# Hard-sphere diameter and bulk viscosity from shear-viscosity data

## Problem

Dense nitrogen at $T$ = 323 K is modelled by smooth hard spheres of mass $m$ = 28.0 amu, without internal degrees of freedom, and of unknown diameter $\sigma$. With molar density $\rho$ and number density $n=N_A\rho$, define

$$b=\frac{2\pi\sigma^3}{3},\qquad \phi=\frac{bn}{4},\qquad y=bng,$$

and take the Carnahan–Starling contact value $g=(1-\phi/2)/(1-\phi)^3$. A mean-field attraction of unknown strength $a$ gives the pressure $p=\rho RT(1+y)-a\rho^2$ and is assumed to leave $g$ and the viscosities unchanged.

Use Enskog's theory: colliding velocities are uncorrelated, and gradients are kept to first order. Take as given that the distortion of the Maxwell distribution contributes nothing to the bulk viscosity $\zeta$ and contributes $\eta_0(1+2y/5)^2/g$ to the shear viscosity $\eta$. Here

$$\eta_0=\frac{5c}{16\sigma^2}\sqrt{\frac{mk_BT}{\pi}},$$

and $c$ = 1.016 is the given correction to the first Sonine approximation.

The following data were made for this exercise, so all results belong to the model.

| State | 1 | 2 | 3 | 4 |
|---|---|---|---|---|
| $\rho$ (mol/L) | 2.0 | 10.0 | 14.0 | 18.0 |
| $\eta$ (µPa s) | 21.6 | 30.2 | 41.4 | 58.3 |

The viscosities have independent relative standard errors $\epsilon$ = 1 %. State 4 has $p$ = 100.0 MPa, with independent standard error $u_p$ = 0.2 MPa. Temperature and densities carry no random error.

1. Find $\eta$, $\zeta$ and the minimum of $\eta/n$.
2. Determine how strongly a reading constrains $\sigma$.
3. Fit $\sigma$, and propagate random errors and common scale errors.
4. Infer $a$ and $\zeta$ from state 4, and locate the minimum of $\eta/n$.

## Solution

### 1. Viscosities

For a symmetric velocity gradient $\mathsf E$ with traceless part $\mathsf E^\circ$, the viscous pressure tensor is $-2\eta\mathsf E^\circ-\zeta\,\mathsf I\operatorname{tr}\mathsf E$. A collision with approach speed $w$ along the unit vector $\mathbf k$ transfers momentum $mw$ over the distance $\sigma$, so

$$\mathsf P_c=\tfrac12 mn^2g\sigma^3\int d\Omega\;\mathbf{kk}\,\langle w^2\Theta(w)\rangle ,$$

with $\Theta$ the step function. For local Maxwell distributions, $w$ is Gaussian with variance $2k_BT/m$ and mean $\bar w=-\sigma\,\mathbf k\cdot\mathsf E\cdot\mathbf k$. To first order,

$$\langle w^2\Theta(w)\rangle=\frac{k_BT}{m}+2\bar w\sqrt{\frac{k_BT}{\pi m}}.$$

The angular integration gives

$$\mathsf P_c=nk_BTy\,\mathsf I-\tfrac4{15}n^2g\sigma^4\sqrt{\pi mk_BT}\left(2\mathsf E^\circ+\tfrac53\mathsf I\operatorname{tr}\mathsf E\right).$$

Hence

$$\zeta=\tfrac49n^2g\sigma^4\sqrt{\pi mk_BT}=K\eta_0g(bn)^2,\qquad K=\frac{16}{5\pi c},$$

and the shear viscosity gains $3\zeta/5$. Adding the distortion part yields kinetic, cross and collisional terms:

$$\eta=\eta_0\left[\frac1g+\frac45bn+Cg(bn)^2\right],\qquad C=\frac4{25}+\frac35K,$$

with $K$ = 1.0026 and $C$ = 0.7615. Therefore

$$\frac{\eta}{n}=\eta_0b\left(\frac1y+\frac45+Cy\right),$$

which is smallest at $y_*=C^{-1/2}$ = 1.146, where

$$\left(\frac\eta n\right)_{\min}=\frac{5c}{24}\,\sigma\sqrt{\pi mk_BT}\left(\frac45+2\sqrt C\right).$$

Each reading thus bounds $\sigma$ from above, whatever the form of $g$. State 3 has the smallest $\eta/n$ and gives $\sigma\le$ 0.357 nm, a bound with relative error $\epsilon$.

### 2. Sensitivity

Define

$$L=\frac{d\ln y}{d\ln\phi}=1+\frac{3\phi}{1-\phi}-\frac{\phi}{2-\phi}.$$

Since $\eta_0b\propto\sigma$ and $\phi\propto n\sigma^3$,

$$S=\left(\frac{\partial\ln\eta}{\partial\ln\sigma}\right)_n=1+3L\,\frac{Cy^2-1}{1+4y/5+Cy^2}.$$

$S$ tends to $-2$ at low density and equals 1 at $y_*$. It vanishes in between, at $\phi$ = 0.138, where a reading carries no first-order information on $\sigma$.

The sign change also makes inversion ambiguous: state 4 alone is reproduced by both 0.221 nm and 0.351 nm. The smaller diameter predicts 53.2 µPa s for state 1, more than twice the reading, and is rejected.

### 3. Fit and errors

With residuals $r_i=\ln[\eta_i/\eta(n_i,\sigma)]$, minimising $\chi^2=\sum r_i^2/\epsilon^2$ requires $\sum S_ir_i=0$. Numerical solution gives $\sigma$ = 0.3516 nm, with $\chi^2$ = 1.8 for three degrees of freedom.

| State | 1 | 2 | 3 | 4 |
|---|---|---|---|---|
| $S_i$ | -1.88 | -0.03 | 1.45 | 3.04 |
| $r_i$ (%) | 0.48 | -0.88 | 0.90 | -0.14 |

Because $\eta$ is $\sigma^{-2}$ times a function of $\phi$, we have $\partial\ln\eta/\partial\ln n=(S+2)/3$. To first order in errors and residuals, varying the fit condition gives

$$\delta\ln\sigma=\frac{\sum S_i\left[\delta\ln\eta_i-\tfrac13(S_i+2)\,\delta\ln n_i\right]}{\sum S_i^2}.$$

Independent viscosity errors add in quadrature, so the relative standard error of $\sigma$ is

$$u=\frac{\epsilon}{\sqrt{\sum S_i^2}},$$

or 0.26 %. State 2 supplies less than a thousandth of $\sum S_i^2$. The result is

**$\sigma$ = 0.3516 ± 0.0009 nm.**

A common relative error $\kappa$ in the viscosities shifts $\ln\sigma$ by $Q\kappa$, where $Q=\sum S_i/\sum S_i^2$ = 0.174. A common relative error $\nu$ in the densities shifts it by $-(1+2Q)\nu/3$, the coefficient of $\nu$ being −0.449.

### 4. Derived quantities

Set the scale errors to zero. At state 4, $y$ = 2.02 and $L$ = 1.84. The equation of state and $\delta y=3yL\,\delta\ln\sigma$ give

$$a=\frac{\rho RT(1+y)-p}{\rho^2},\qquad u_a=\frac{\sqrt{(3\rho RTyLu)^2+u_p^2}}{\rho^2},$$

so **$a$ = 0.143 ± 0.004 Pa m⁶/mol².**

Since $\zeta\propto\sigma^4g$, its relative error is $[4+3(L-1)]u=(1+3L)u$. At state 4, **$\zeta$ = 41.8 ± 0.7 µPa s.**

Solving $4\phi g=y_*$ gives $\phi_*$ = 0.176. The density $\rho_*=4\phi_*/(N_Ab)$ scales as $\sigma^{-3}$ and has relative error $3u$. The minimum of $\eta/n$ therefore lies at **$\rho_*$ = 12.83 ± 0.10 mol/L**, between states 2 and 3.

The plot below shows $\eta/\rho=N_A\eta/n$ and its three terms against density for the fitted $\sigma$ = 0.3516 nm at $T$ = 323 K, together with the four readings. The kinetic term falls as $1/y$, the cross term is constant, and the collisional term rises in proportion to $y$. Their sum has a shallow minimum at $\rho_*$, where the kinetic and collisional terms are equal.

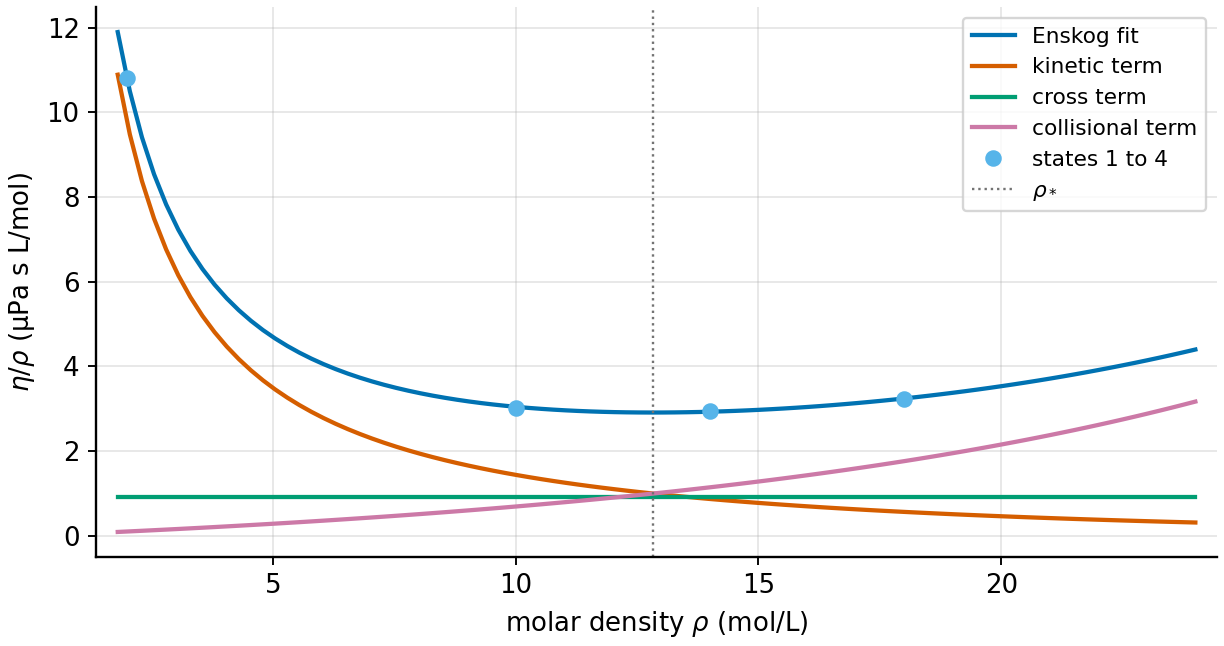

